Appendix A. Voids, seams and the critical taper angle in the filling of a contact hole

A1. Premises and notation

A circular contact hole has a vertical axis. Depth z is counted downwards from the mouth plane, z = 0, to the floor, z = H. The diameter of the hole before filling is w(z), measured between the surfaces on which the filling metal starts to grow. 

The premises are these.

(i) At depth z the surface of the wall film moves horizontally towards the axis at the rate R(z). The rate is positive, constant in time and equal on opposite sides. Both w(z) and R(z) are continuously differentiable, and w(z) is positive.

(ii) The precursor enters through the mouth alone. A region below a closed cross-section receives no further precursor, and its film stops growing.

(iii) The film that rises from the floor is left out at first. Section A6 adds it.

(iv) The film above the mouth plane is not followed.

Two terms are used in a fixed sense. A void is a region of open space that has been cut off from the mouth. A seam is an interval of depths in which opposite film surfaces meet at the same moment.

A2. The gap and the local closure time

After a time t, each side of the wall carries a film of horizontal thickness R(z)t. The open gap at depth z is therefore

g(z,t) = w(z) − 2R(z)t,   (1)

as long as depth z is still supplied. Setting g = 0 gives the local closure time

t_c(z) = w(z) / [2R(z)].   (2)

This is the time at which depth z would close if its supply were never interrupted. With (2), the gap can be written as

g(z,t) = 2R(z)[t_c(z) − t].   (3)

A3. The criterion for void-free filling

Statement: the filling is free of voids if and only if t_c(z) nowhere increases with depth.

First, suppose that t_c does increase somewhere. Then there are two depths z₁ < z₂ with t_c(z₁) < t_c(z₂). Let t* be the smallest value of t_c on the interval from 0 to z₂. This minimum exists because t_c is continuous. It satisfies t* ≤ t_c(z₁) < t_c(z₂), so it is reached at a depth above z₂. At the time t* that shallower cross-section closes, and z₂ loses its supply. By (3) the gap left at z₂ is

g(z₂,t*) = 2R(z₂)[t_c(z₂) − t*] > 0.   (4)

By premise (ii) this gap no longer shrinks. It belongs to a void.

Conversely, suppose that t_c nowhere increases with depth. Take any depth z and any time t < t_c(z). Every shallower depth z′ has t_c(z′) ≥ t_c(z) > t, so it is still open. Depth z is therefore supplied until its own closure time, when its gap reaches zero. As z was arbitrary, no void remains. This proves the statement.

The criterion has a differential form. Let a prime denote the derivative with respect to z. The quotient rule applied to (2) gives

t_c′ = (w′R − wR′)/(2R²) = t_c (w′/w − R′/R).   (5)

Since t_c is positive, the condition t_c′ ≤ 0 is equivalent to

−w′/w ≥ −R′/R at every depth.   (6)

The hole must narrow with depth at a relative rate no smaller than the relative rate at which the growth slows down.

A seam follows from the same function. Differentiate (1) with respect to z at fixed t, and then set t = t_c(z):

∂g/∂z = w′ − 2R′t_c = w′ − wR′/R = 2R t_c′.   (7)

The last step uses (5) multiplied by 2R, together with 2R t_c = w. The film surface on one side lies at the distance g/2 from the axis. Let t_c nowhere increase with depth, so that every depth is supplied until it closes. The surface at the closing point then makes an angle β with the axis, given by

tan β = −R t_c′.   (8)

If t_c′ < 0, the opposite surfaces form a wedge that is open towards the mouth, and the closing point moves upwards at the speed 1/|t_c′|. If t_c is constant over an interval, β is zero there. As no shallower depth closes earlier, the opposite surfaces are then parallel on closing and meet at the same moment throughout the interval, which is a seam.

There are thus three cases. If t_c increases with depth anywhere, a void is left. If it nowhere increases but is constant over an interval, a seam is left without a void. If it decreases strictly at all depths, neither is left.

A4. Vertical hole with fixed step coverage

Write ζ = z/H for the relative depth and R₀ = R(0) for the rate at the mouth. The relative rate is s(ζ) = R(z)/R₀, so s(0) = 1. The step coverage is defined here as

S = s(1) = R(H)/R₀, with 0 < S ≤ 1.   (9)

Let s nowhere increase with depth. For a vertical hole w(z) = w₀, and (2) becomes

t_c = t₀/s(ζ), with t₀ = w₀/(2R₀).   (10)

Since s ≤ 1, no depth closes before t₀, and the mouth closes at t₀. Equation (1) at this time gives

g(z,t₀) = w₀ − 2R₀s(ζ)·w₀/(2R₀) = w₀[1 − s(ζ)].   (11)

At the depth of the floor the gap is

g(H,t₀) = (1 − S)w₀.   (12)

For S < 1 this is positive, and the vertical hole keeps a void. Its width at floor level is the fraction 1 − S of the mouth diameter, whatever the depth of the hole.

For S = 1 the conditions s(0) = s(1) = 1, with s nowhere increasing, require s = 1 at every depth. Then t_c = t₀ throughout. The vertical hole has no void, but it has a seam from floor to mouth.

A5. Linear taper and the critical angle

Let the wall be straight and inclined by an angle α to the vertical, so that the hole narrows downwards. Each side moves inwards by z tan α at depth z. With the aspect ratio κ = H/w₀, based on the mouth diameter,

w(z) = w₀ − 2z tan α = w₀(1 − pζ), where p = 2κ tan α.   (13)

The floor has the diameter (1 − p)w₀. An open floor requires 0 ≤ p < 1.

Let the rate fall linearly with depth from R₀ to SR₀:

s(ζ) = 1 − qζ, where q = 1 − S.   (14)

Here S is held fixed while α is varied. Equations (2), (13) and (14) give

t_c = t₀(1 − pζ)/(1 − qζ).   (15)

The derivative with respect to ζ is

dt_c/dζ = t₀[−p(1 − qζ) + q(1 − pζ)]/(1 − qζ)²
= t₀(q − p)/(1 − qζ)²,   (16)

because the two terms in pqζ cancel. The denominator is positive, so the sign is that of q − p at every depth. By the criterion of A3, the filling is void-free if and only if p ≥ q. In terms of the angle this reads

tan α ≥ tan α_c = (1 − S)/(2κ).   (17)

At the critical angle the floor diameter is (1 − q)w₀ = Sw₀. The taper has then narrowed the floor by (1 − S)w₀, which is the width of the void that the vertical hole would keep at floor level.

The case of equality needs a separate reading. For p = q, equation (15) gives t_c = t₀ at every depth. The void is gone, but a seam runs from floor to mouth. The vertical hole with S = 1 is the special case p = q = 0. For p > q the closure time falls strictly with depth, so the hole closes from the floor upwards. With dz = H dζ, equations (8) and (16) give the wedge angle

tan β = R₀(1 − qζ)·t₀(p − q)/[H(1 − qζ)²]
= (p − q)/[2κ(1 − qζ)].   (18)

The last step uses R₀t₀ = w₀/2. At the mouth, where ζ = 0, this becomes tan β = tan α − tan α_c. The part of the taper beyond the critical value thus remains as the opening of the wedge.

Below the critical angle, p < q, and t_c increases with depth. The mouth closes first, at t₀. The remaining gap is

g = w₀(1 − pζ) − w₀(1 − qζ) = w₀(q − p)ζ.   (19)

A taper that is too small reduces the width of the void at each depth in proportion to q − p without removing it.

A6. The film on the floor

Premise (iii) is now dropped. Let the floor film rise at the constant rate SR₀, the rate of the wall film at the floor. When the mouth closes, its thickness is

b = SR₀t₀ = Sw₀/2.   (20)

It stays below the mouth if b < H, that is, if κ > S/2.

For p < q the gap (19) is positive at every depth below the mouth. The floor film fills the part with ζ > 1 − b/H, and the part above it remains open. The void is a cone with its tip at the mouth and its base on the floor film. The base has the diameter

g_b = w₀(q − p)(1 − b/H) = w₀(q − p)[1 − S/(2κ)].   (21)

The volume follows by summing circular discs of area πg²/4:

V = (πH/4) ∫ w₀²(q − p)²ζ² dζ, taken from ζ = 0 to 1 − b/H,
V = (π/12) w₀²H(q − p)²(1 − b/H)³.   (22)

For p ≥ q, depth z is filled either by the wall film, at t_c(z), or by the floor film, at (H − z)/(SR₀), whichever comes first. Neither time increases with depth. The smaller of two such functions does not increase with depth either. The argument of A3 then applies to this fill time, and no void forms.

The floor film therefore shortens the void but leaves the critical angle (17) unchanged, provided that κ > S/2.

A7. Curved rate profiles

The step coverage fixes s at the mouth and at the floor. The criterion, however, concerns every depth between them. To see the effect of the shape of s, return to wall growth alone and let s be twice continuously differentiable, positive and nowhere increasing. A dot denotes the derivative with respect to ζ. From t_c = t₀(1 − pζ)/s,

dt_c/dζ = t₀[−ps − (1 − pζ)ṡ]/s²
= t₀[−ṡ − p(s − ζṡ)]/s².   (23)

Since ṡ ≤ 0, the factor s − ζṡ is positive. The derivative thus has the sign of Q(ζ) − p, where

Q(ζ) = −ṡ/(s − ζṡ).   (24)

The filling is void-free if and only if p is at least as large as the greatest value of Q. The derivative of Q shows where this value lies. The derivative of the denominator s − ζṡ is −ζs̈, so

dQ/dζ = [−s̈(s − ζṡ) − ζṡs̈]/(s − ζṡ)² = −s s̈/(s − ζṡ)².   (25)

For a convex profile, s̈ ≥ 0, Q does not increase with depth. Its greatest value is Q(0) = −ṡ(0), since s(0) = 1. The condition becomes

tan α ≥ −ṡ(0)/(2κ), for convex s.   (26)

An open floor at this angle requires −ṡ(0) < 1. For the linear profile −ṡ(0) = 1 − S, and (26) returns (17).

For every profile admitted here, (17) is a necessary condition under wall growth alone. If t_c does not increase with depth, its floor value cannot exceed its mouth value. Thus (1 − p)/S ≤ 1, or p ≥ 1 − S. A convex profile can require more than this.

As an example, take a quadratic profile with zero slope at the floor:

s(ζ) = 1 − 2qζ + qζ², with q = 1 − S and 2q < 1.   (27)

It has s(1) = 1 − q = S and s̈ = 2q > 0. With −ṡ(0) = 2q, equation (26) gives

tan α ≥ (1 − S)/κ,   (28)

which is twice the tangent in (17) at the same step coverage.

For q ≤ p < 2q the void lies between mouth and floor. When the mouth closes, the difference between hole diameter and film is

w₀(1 − pζ − s) = w₀[(2q − p)ζ − qζ²].   (29)

It is positive for 0 < qζ < 2q − p. Setting its derivative to zero gives ζ = (2q − p)/(2q), and the width there is

g_max = w₀(2q − p)²/(4q).   (30)

At p = q, the critical taper of the linear profile, the quadratic profile leaves a keyhole of width (1 − S)w₀/4 at half depth. A floor film of thickness b does not reach this point if b < H/2.

A8. Growth along the surface normal

Premise (i) specifies a horizontal rate. The result (17) also holds when the linear profile (14) describes the rate along the surface normal, G(z) = G₀s(ζ). Corner films at the mouth and the floor are again not followed.

Let a(z,t) be the distance of the film surface from the axis. In a short time dt the surface advances by G dt along its normal. Where it is inclined to the vertical by an angle θ, with tan θ = ∂a/∂z, its horizontal advance at fixed depth is G dt/cos θ. Hence

−∂a/∂t = G₀s(ζ)√[1 + (∂a/∂z)²].   (31)

Try the form

a = w₀/2 − z tan α − (1 − qz/H)h(t), with h(0) = 0.   (32)

Its slope is ∂a/∂z = −tan α + qh/H, which does not depend on z. The square root in (31) is then the same at all depths, the factor s(ζ) cancels, and

dh/dt = G₀√[1 + (qh/H − tan α)²].   (33)

For q > 0 the solution is

h(t) = (H/q){tan α + sinh[qG₀t/H − arsinh(tan α)]}.   (34)

For q = 0 the right side of (33) is constant, and h = G₀t/cos α. In both cases h grows steadily with time. Half the gap is a = w/2 − s(ζ)h, which is half of (1) with R(z)t replaced by s(ζ)h. Depth z closes at h_c = (w/2)/s(ζ), and the order of closure follows from h_c exactly as it followed from t_c. The comparison of p with q, and with it the critical angle (17), is unchanged. S is now the ratio of the normal rates.

A9. Illustration: keyhole in a tungsten contact plug

Consider a model tungsten plug in a contact hole with a mouth diameter of 50 nm and a depth of 400 nm. The step coverage is assumed to be S = 0.9, with the linear profile (14), and the horizontal growth rate at the mouth is assumed to be 0.2 nm/s. The floor film rises at the rate SR₀. The results belong to this model.

The aspect ratio is κ = 8.00. The mouth of the vertical hole closes after t₀ = 125 s. By (12) the gap at floor level, without the floor film, is 5.00 nm. The floor film is then 22.5 nm thick, and by (21) the base of the remaining void is 4.72 nm wide. Equation (22) gives a void volume of 2200 nm³.

The critical taper follows from (17):

tan α_c = (1 − S)/(2κ) = 0.00625, or α_c = 0.358°.

The floor diameter at this angle is Sw₀ = 45.0 nm. Two tapered holes with the same mouth, depth and step coverage lie on either side of it.

With a floor diameter of 47 nm, the wall angle is 0.215°, below the critical value. The mouth closes first. The void has a base of 1.89 nm on the floor film.

With a floor diameter of 44 nm, the wall angle is 0.430°, above the critical value. Without the floor film, the wall films would meet at floor level after 122 s, before the mouth closes at 125 s. The closure time falls with depth, and the plug has neither a void nor a seam.

If the rate followed the quadratic profile (27) with the same S, the required angle would be 0.716°. At the angle α_c a keyhole with a width of 1.25 nm would remain at half depth.

Depth z runs from the mouth to the floor in the plot of the local closure time t_c for wall growth alone, with w₀ = 50 nm, H = 400 nm, S = 0.9 and R₀ = 0.2 nm/s held fixed. For the linear profile, t_c rises with depth in the vertical hole and in the hole with a floor diameter of 47 nm, is constant at the critical taper, and falls for a floor diameter of 44 nm. With the quadratic profile at the same critical taper, t_c rises below the mouth and returns to its mouth value only at the floor, so the depths between are cut off before they close.

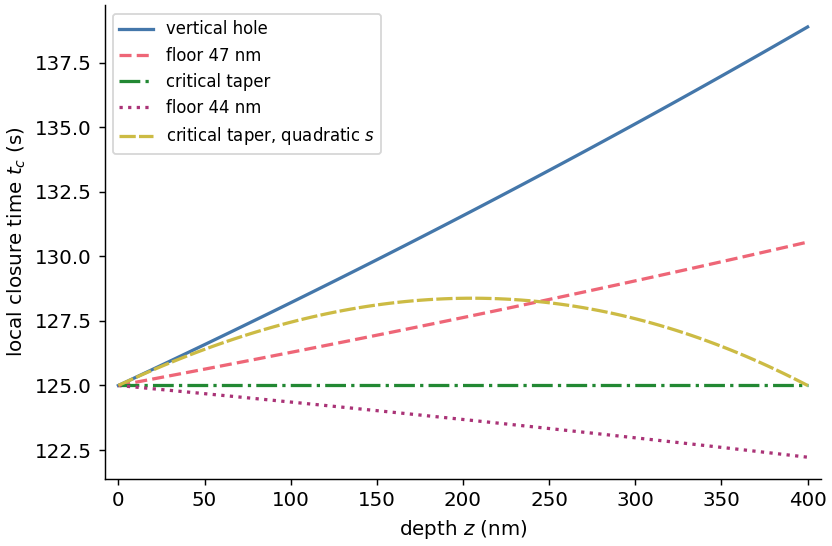

